\section*{Does a leaky Pt contact spoil the thickness law of the bulk magnon spin Seebeck signal?}

\textbf{Question.} I am modelling Pt on magnetite films with thicknesses $t$ from 10 to 80 nm. For a uniform temperature gradient and a far surface that blocks spin, I find the injected magnon spin current quoted as
\begin{equation}
j_{\rm inj}\propto L_m\tanh\frac{t}{2L_m},
\end{equation}
where $L_m$ is the magnon diffusion length. The derivation calls the Pt contact ``weakly coupled''. Where is that used, and what changes if the contact drains a noticeable number of magnons?

\bigskip
\textbf{Answer.} It is used in one boundary condition, at the Pt interface. Restoring the missing term divides the signal by $1+\varepsilon\coth(t/L_m)$, where $\varepsilon$ measures the coupling. The plateau drops, and the thinnest films lose the largest fraction.

\subsection*{Where the assumption enters}

Put the blocking surface at $z=0$ and Pt at $z=t$, and count currents towards Pt as positive. Let $n(z)$ be the magnon density in excess of local equilibrium and $j(z)$ the magnon number current density. Each magnon carries spin of magnitude $\hbar$, so the spin current is $\hbar j$ in magnitude. In the steady state and in linear response,
\begin{equation}
j=J_0-D\,\frac{dn}{dz},\qquad \frac{dj}{dz}=-\frac{n}{\tau},\qquad L_m=\sqrt{D\tau}.
\end{equation}
Here $J_0>0$ is the uniform thermal drive, $D$ the diffusion coefficient and $\tau$ the relaxation time, all independent of $z$ and $t$. Together these equations give $n''=n/L_m^2$.

The model lets magnons alone carry spin in the film. Pt is a perfect spin sink, and its electrons have the film's temperature at the interface. The boundary conditions are then
\begin{equation}
j(0)=0,\qquad j(t)=v\,n(t),
\end{equation}
with $v$ the transfer velocity of the contact.

The weak-coupling step replaces the second condition by $j(t)=0$ while solving for $n$. This gives
\begin{equation}
n_0(z)=\frac{J_0L_m}{D}\,\frac{\sinh[(z-t/2)/L_m]}{\cosh[t/(2L_m)]}.
\end{equation}
The injected current is computed afterwards as
\begin{equation}
j_0=v\,n_0(t)=\frac{vJ_0L_m}{D}\tanh\frac{t}{2L_m}.
\end{equation}
So the contact receives a current that was never subtracted from the film.

\subsection*{Keeping the drained current}

Write $x=t/L_m$ and $\varepsilon=vL_m/D$. The condition $j(0)=0$ fixes $n'(0)=J_0/D$, hence
\begin{equation}
n(z)=\frac{J_0L_m}{D}\left[\sinh\frac{z}{L_m}+a\cosh\frac{z}{L_m}\right].
\end{equation}
Inserting this in $J_0-Dn'(t)=v\,n(t)$ yields
\begin{equation}
a=\frac{1-\cosh x-\varepsilon\sinh x}{\sinh x+\varepsilon\cosh x}.
\end{equation}
With $\cosh^2x-\sinh^2x=1$ and $(\cosh x-1)/\sinh x=\tanh(x/2)$, the injected current becomes
\begin{equation}
j_{\rm inj}=v\,n(t)=\frac{j_0}{1+\varepsilon\coth x}
=\frac{n_0(t)}{1/v+(L_m/D)\coth x}.
\end{equation}
The last form is a source $n_0(t)$ behind two resistances in series: the contact, $1/v$, and the film, $(L_m/D)\coth x$. Weak coupling means that the contact resistance dominates. The first correction is
\begin{equation}
j_{\rm inj}=j_0\left[1-\varepsilon\coth\frac{t}{L_m}+O(\varepsilon^2)\right].
\end{equation}
For $\varepsilon<1$ the series in $\varepsilon$ converges when $t>L_m\,\mathrm{artanh}\,\varepsilon$.

\subsection*{How large it is}

I use a model of your bilayer with assumed values $L_m=20$ nm, $D=100$ nm$^2$/ps and $v=0.5$ nm/ps. They give $\varepsilon=0.10$, and the series converges above 2.0 nm, which covers your films. The reductions below are relative to $j_0$ and belong to this model.

\begin{center}
\begin{tabular}{ccc}
$t$ (nm) & first-order reduction (\%) & full reduction (\%)\\
\hline
10 & 21.6 & 17.8\\
20 & 13.1 & 11.6\\
80 & 10.0 & 9.10
\end{tabular}
\end{center}

If you normalise to the plateau, its overall reduction cancels. The thickness at half the plateau is
\begin{equation}
t_{1/2}=L_m\ln\!\left[2+\sqrt{\frac{1+3\varepsilon}{1+\varepsilon}}\,\right]
=L_m\left[\ln3+\frac{\varepsilon}{3}+O(\varepsilon^2)\right].
\end{equation}
In the model it moves from 22.0 nm to 22.5 nm. Extracting $L_m$ from this point with the weak-coupling law would therefore overestimate it by 2.6\%.

The plot below shows the injected current in units of $\varepsilon J_0$ against thickness, with $L_m=20$ nm and $D=100$ nm$^2$/ps held fixed, for the model's $v=0.5$ nm/ps and for a contact four times as transparent. In these units the weak-coupling law is the same curve for every $v$. The full result stays close to it for the model contact, while the stronger contact lowers the plateau clearly and takes a still larger fraction from the thin films.

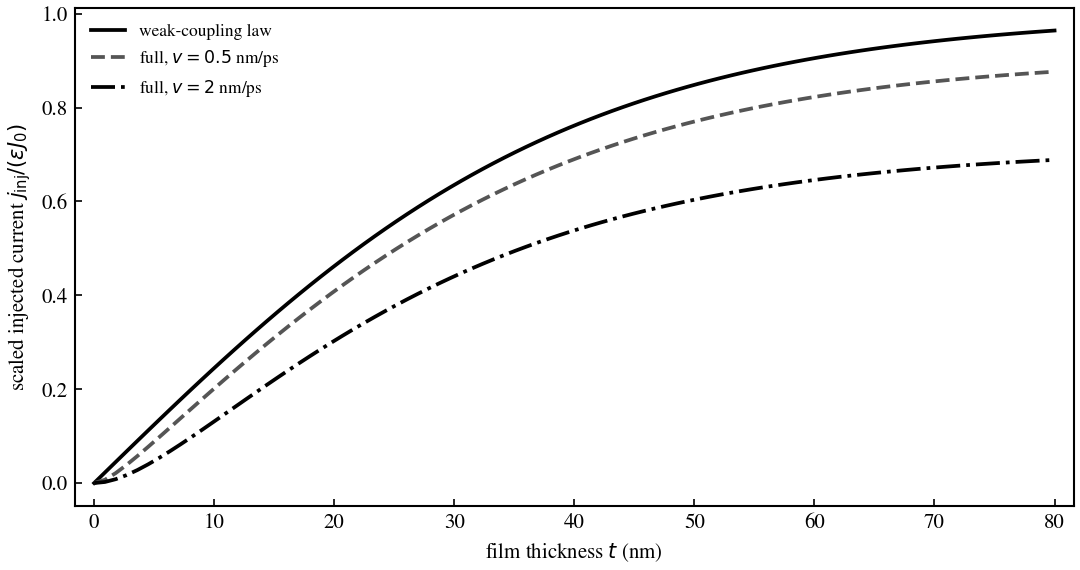

\subsection*{What happens to the linear regime}

For $x\ll1$, $\tanh(x/2)\simeq x/2$ and $\coth x\simeq1/x$, so
\begin{equation}
j_{\rm inj}\simeq J_0\,\frac{\varepsilon x^2}{2(x+\varepsilon)}.
\end{equation}
The linear law thus needs $\varepsilon L_m\ll t\ll L_m$. For $t\ll\varepsilon L_m$ and $t\ll L_m$ the signal is instead $J_0t^2/(2L_m^2)$, independent of $v$. In that limit the contact holds $n(t)$ near zero, so $n(z)\simeq-(J_0/D)(t-z)$. The injected current is what the film regenerates:
\begin{equation}
j_{\rm inj}=-\int_0^t\frac{n}{\tau}\,dz\simeq\frac{J_0}{D\tau}\int_0^t(t-z)\,dz=\frac{J_0t^2}{2L_m^2}.
\end{equation}
At any fixed nonzero $\varepsilon$, the approach to zero thickness is therefore quadratic. The linear law follows when the coupling is taken to zero first.